\section*{Coulomb capture time for iron--gallium pairing in silicon: limits and scaling}

\subsection*{Model and conventions}

A mobile donor of charge $+q$ pairs with a fixed acceptor of charge $-q$. Here $q>0$ is the elementary charge, $k$ is Boltzmann's constant, $\varepsilon=\varepsilon_r\varepsilon_0$ is the static permittivity, and SI units are used. The donors diffuse with coefficient $D$ among fully ionised, randomly placed acceptors of density $N_A$. Each acceptor is an independent sink with a steady radial inflow, and a donor that reaches the contact radius $a$ is bound. At first, donors are much scarcer than acceptors and pairs do not dissociate.

The unscreened pair energy is
\begin{equation}
U(r)=-\frac{q^2}{4\pi\varepsilon r}=-kT\,\frac{R}{r},\qquad
R=\frac{q^2}{4\pi\varepsilon kT}.
\end{equation}
The capture radius $R$ is thus the distance at which the attraction equals $kT$.

\subsection*{What dimensional analysis gives}

The charge, permittivity and temperature enter the drift through $R$. The time constant $\tau$ therefore depends on $D$, $R$, $N_A$ and $a$. Five quantities with two dimensions, length and time, form three groups:
\begin{equation}
\tau D R N_A=F\!\left(R^3N_A,\frac{a}{R}\right).
\end{equation}
Independent sinks make the capture rate proportional to $N_A$, so $F$ cannot depend on its first argument. The flow around one acceptor fixes the remaining function.

Let $c(r)$ be the donor density, with $c(a)=0$ and $c(\infty)=c_\infty$. The total inward flow is
\begin{equation}
J=4\pi r^2D\left(\frac{dc}{dr}+\frac{c}{kT}\frac{dU}{dr}\right)
=4\pi r^2D\,e^{-U/kT}\frac{d}{dr}\!\left(c\,e^{U/kT}\right).
\end{equation}
Since $J$ is independent of $r$, dividing by $r^2e^{-U/kT}$ and integrating from $a$ to infinity gives the rate coefficient
\begin{equation}
\kappa=\frac{J}{c_\infty}
=\frac{4\pi D}{\int_a^\infty e^{-R/r}r^{-2}\,dr}
=\frac{4\pi DR}{1-e^{-R/a}}.
\end{equation}
For $a\ll R$ the contact radius drops out, and $\tau=1/(\kappa N_A)$ becomes
\begin{equation}
\boxed{\tau=\frac{1}{4\pi DRN_A}=\frac{\varepsilon kT}{q^2DN_A}}
\end{equation}
Doubling $N_A$ or $D$ halves $\tau$. At fixed $D$, $\tau$ is proportional to $\varepsilon T$.

\subsection*{Contact radius: Coulomb or geometric capture}

Expanding the rate coefficient in its two limits gives
\begin{equation}
\kappa\simeq
\begin{cases}
4\pi DR\left(1+e^{-R/a}\right), & a\ll R,\\[2pt]
4\pi Da\left(1+\dfrac{R}{2a}\right), & a\gg R.
\end{cases}
\end{equation}
The leading forms cross at $a=R$. Below this radius the Coulomb field sets the capture rate; above it the size of the sink does.

\subsection*{Acceptor density: screening at the high end}

Let nondegenerate holes of density $N_A$ screen the acceptor linearly. The screening length and pair energy are
\begin{equation}
\lambda=\sqrt{\frac{\varepsilon kT}{q^2N_A}},\qquad
U(r)=-kT\frac{R}{r}e^{-r/\lambda}.
\end{equation}
Comparison with the boxed result gives $\tau=\lambda^2/D$ and $R/\lambda=\sqrt{4\pi R^3N_A}$. With $v=R/r$, $\eta=R/\lambda$ and $a\ll R$, the steady-flow integral changes the time constant to
\begin{equation}
\frac{\tau_{\rm scr}}{\tau}=\int_0^\infty
\exp\!\left(-v e^{-\eta/v}\right)dv
\simeq 1+\eta,\qquad \eta\ll1.
\end{equation}
The linear term follows from $v e^{-\eta/v}\simeq v-\eta$, which multiplies the unscreened integral by $e^\eta$.

The crossover $\lambda=R$ lies at $N_A=1/(4\pi R^3)$. There the capture spheres have a combined volume of $1/3$ per unit volume, so the sinks are no longer independent. The profile over a distance $R$ also takes a time of order $R^2/D=\eta^2\tau$ to form. Steady flow thus requires $\eta\ll1$ as well, and the correction above is the contribution of screening alone.

\subsection*{Acceptor density: dissociation at the low end}

Let $N_s$ be the density of free donor sites, and let each acceptor have one bound site lower in energy by $E_b$. With equal vibrational factors and low occupancy of both kinds of site, equilibrium between free donors $M$ and pairs $P$ gives
\begin{equation}
\frac{MN_A}{P}=K=N_s e^{-E_b/kT}.
\end{equation}
Detailed balance sets the dissociation rate to $\kappa K$. For a total donor density $M_0=M+P\ll N_A$,
\begin{equation}
\frac{dM}{dt}=-\frac{M}{\tau}+\frac{\rho}{\tau}(M_0-M),\qquad
\rho=\frac{K}{N_A}.
\end{equation}
The relaxation time is $\tau_{\rm obs}=\tau/(1+\rho)$, and a fraction $\rho/(1+\rho)$ stays unpaired. The limits are
\begin{equation}
\tau_{\rm obs}\simeq
\begin{cases}
\tau(1-\rho), & \rho\ll1,\\[2pt]
\dfrac{1}{\kappa K}\left(1-\dfrac1\rho\right), & \rho\gg1.
\end{cases}
\end{equation}
The crossover is $N_A=K$. At fixed density it lies at $T_x=E_b/[k\ln(N_s/N_A)]$.

\subsection*{Donor-to-acceptor ratio}

Return to negligible dissociation, and let $m=M_0/N_A$ with $0<m<1$. Each pair uses up one acceptor, so $x=M/M_0$ obeys
\begin{equation}
\tau\frac{dx}{dt}=-x(1-m+mx),\qquad
x=\frac{(1-m)E}{1-mE},\quad E=e^{-(1-m)t/\tau}.
\end{equation}
Setting $x=1/e$ gives
\begin{equation}
\frac{t_{1/e}}{\tau}=\frac{\ln[e(1-m)+m]}{1-m}
\simeq
\begin{cases}
1+\dfrac{m}{e}, & m\ll1,\\[4pt]
(e-1)-\dfrac{(e-1)^2}{2}(1-m), & 1-m\ll1.
\end{cases}
\end{equation}
Near $m=1$ the decay starts as $x\simeq1/(1+t/\tau)$ and turns exponential at about $t=\tau/(1-m)$.

\subsection*{Temperature}

Take $D=D_0e^{-E_m/kT}$ and a temperature-independent $\varepsilon$. Then
\begin{equation}
\tau=\frac{\varepsilon kT}{q^2D_0N_A}e^{E_m/kT},\qquad
\frac{d\ln\tau}{d(1/kT)}=E_m-kT.
\end{equation}
For $kT\ll E_m$ the exponential dominates, and the slope of $\ln\tau$ against $1/kT$ lies below $E_m$ by $kT$. For $kT\gg E_m$ the formula tends to $\varepsilon(kT+E_m)/(q^2D_0N_A)$. Its minimum, at $kT=E_m$, separates the two regimes.

\subsection*{Numbers for gallium-doped silicon}

The compiled static dielectric constant of silicon is 11.7 at 300 K (Ioffe Institute); it is used unchanged for the doped crystal and at other temperatures. The iron parameters are assumed: $D_0=$ 10⁻³ cm$^2$/s, $E_m=$ 0.7 eV, $a=$ 0.25 nm, $E_b=$ 0.6 eV and $N_s=$ 5 × 10²² cm$^{-3}$. The times and crossovers below therefore belong to this model.

At 300 K, $D$ is 1.74 × 10⁻¹⁵ cm$^2$/s and $R$ is 4.76 nm. For a gallium density of 10¹⁶ cm$^{-3}$, the boxed formula gives $\tau=$ 9610 s, or 2.67 hours. At 350 K it gives 234 s.

Gallium density $N_A$ is varied in the plot of the relaxation time $\tau_{\rm obs}$ and its two limits, at a fixed temperature of 300 K with the iron parameters above, $a\ll R$ and no screening. Below the crossover $N_A=K$ the time levels off at the dissociation limit $1/(\kappa K)$; above it the curve joins the boxed result and falls as $1/N_A$.

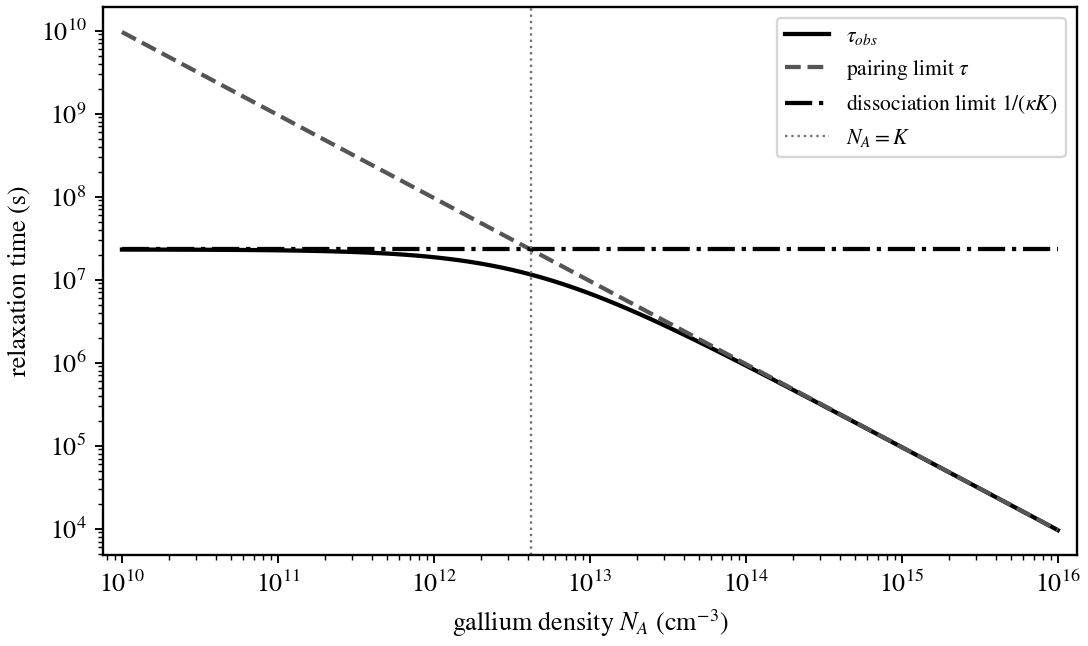

\begin{center}
\begin{tabular}{lllll}
$N_A$ (cm$^{-3}$) & $\tau$ (s) & $1+\eta$ & $\tau_{\rm scr}/\tau$ & $\rho$\\
\hline
10¹⁵ & 9.61 × 10⁴ & 1.04 & 1.03 & 0.00416\\
10¹⁶ & 9610 & 1.12 & 1.10 & 4.16 × 10⁻⁴\\
10¹⁷ & 961 & 1.37 & 1.29 & 4.16 × 10⁻⁵
\end{tabular}
\end{center}

The crossovers bracket the three densities:
\begin{itemize}
\item Dissociation balances pairing at $N_A=K=$ 4.16 × 10¹² cm$^{-3}$.
\item The screening length equals the capture radius at $N_A=$ 7.38 × 10¹⁷ cm$^{-3}$.
\item At a gallium density of 10¹⁶ cm$^{-3}$, heating brings the dissociation crossover at $T_x=$ 451 K.
\item The contact-radius crossover is $a=R$. The assumed $a$ gives $R/a=$ 19.0, on the Coulomb side.
\end{itemize}

With 10¹³ cm$^{-3}$ of iron and 10¹⁶ cm$^{-3}$ of gallium, $m=$ 0.00100, and acceptor depletion lengthens $t_{1/e}$ by the fraction $m/e=$ 3.68 × 10⁻⁴.

To plan a pairing anneal at 300 K that leaves 1 percent of the iron unpaired, first check the dissociation floor: $\rho/(1+\rho)=$ 4.16 × 10⁻⁴, which is below the target. The leading exponential law then gives a waiting time $t=\tau\ln(M_0/M)=$ 12.3 hours.